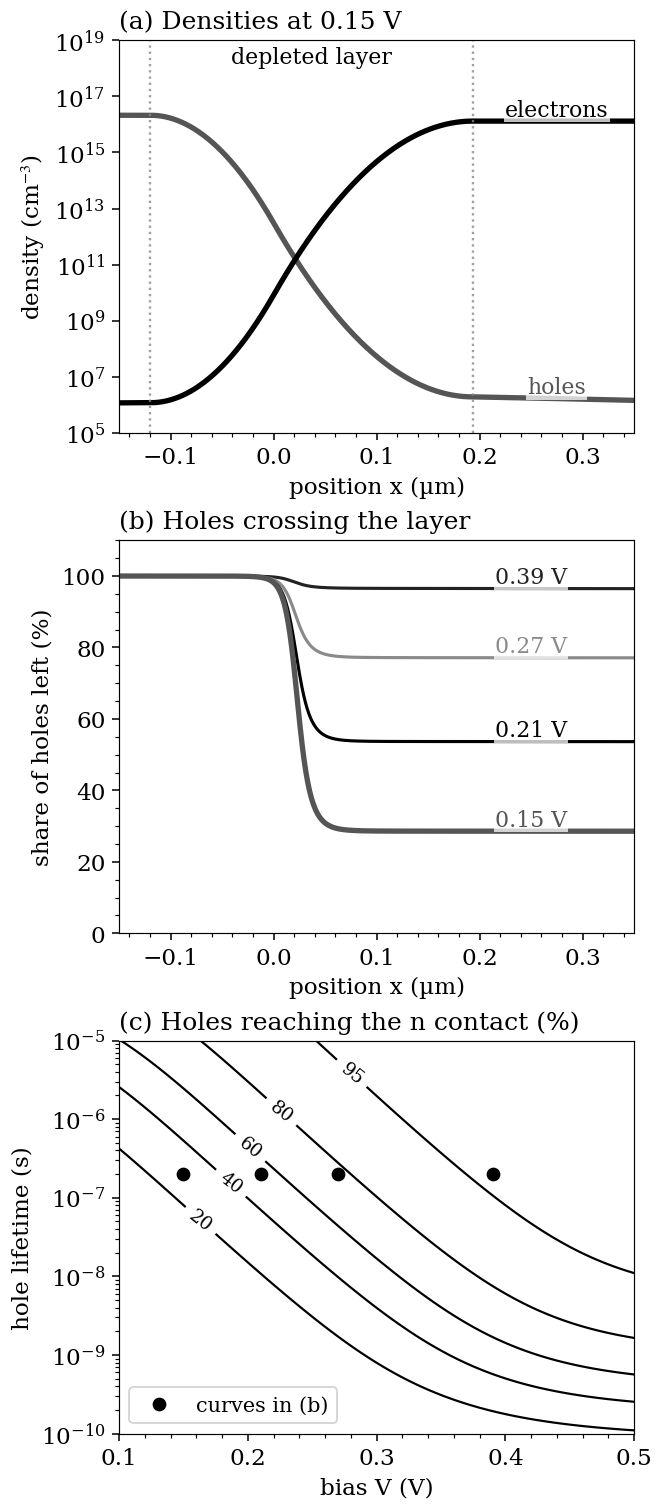

Follow one hole from left to right through this silicon-like p–n diode at 0.15 V. In (b), its danger is confined to a narrow cliff, directly below the place in (a) where the two densities cross. Recombination through a mid-gap trap needs both carriers, and only there is neither scarce. Beyond the cliff the curve is flat: a hole that gets through almost always reaches the n contact.

**Question.** What happens if traps capture holes 50 times more slowly?

Read the 0.15 V plateau in (b): about 2.5 holes are lost for each one that arrives. If the loss fell 50-fold, 95% would arrive. Now move the leftmost dot in (c) straight up to the top edge, from a hole lifetime $\tau_p=2\times10^{-7}$ s to $10^{-5}$ s, and see which lines enclose it. The gain is much smaller.

The electron lifetime, $\tau_n=3\times10^{-7}$ s, was held fixed. Recombination then peaks where $\tau_p n\approx\tau_n p$, with $n$ and $p$ the electron and hole densities, and its peak rate scales as $1/\sqrt{\tau_p\tau_n}$. The loss per arriving hole drops only by $\sqrt{50}\approx7$, to about 0.35, so roughly 74% arrive. Check that against the contours.

**Next calculation.** Recompute the 0.15 V curve of (b) twice:

1. **$\tau_p$ alone × 50.** The cliff should shrink and move to where holes outnumber electrons by 33, about one and a half decades. Find that gap in (a) to predict the new position.
2. **Both lifetimes × 50.** The cliff should stay where it is, with about 95% arriving.

Solve the Poisson and continuity equations together, with mesh steps of 1 nm or less around the cliff. The present curves assume flat quasi-Fermi levels across the depleted layer; the new runs will test that too. If the cliff in run 1 stays put, that assumption or the recombination term needs checking first.

Run time: the run behind this took 0.26 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
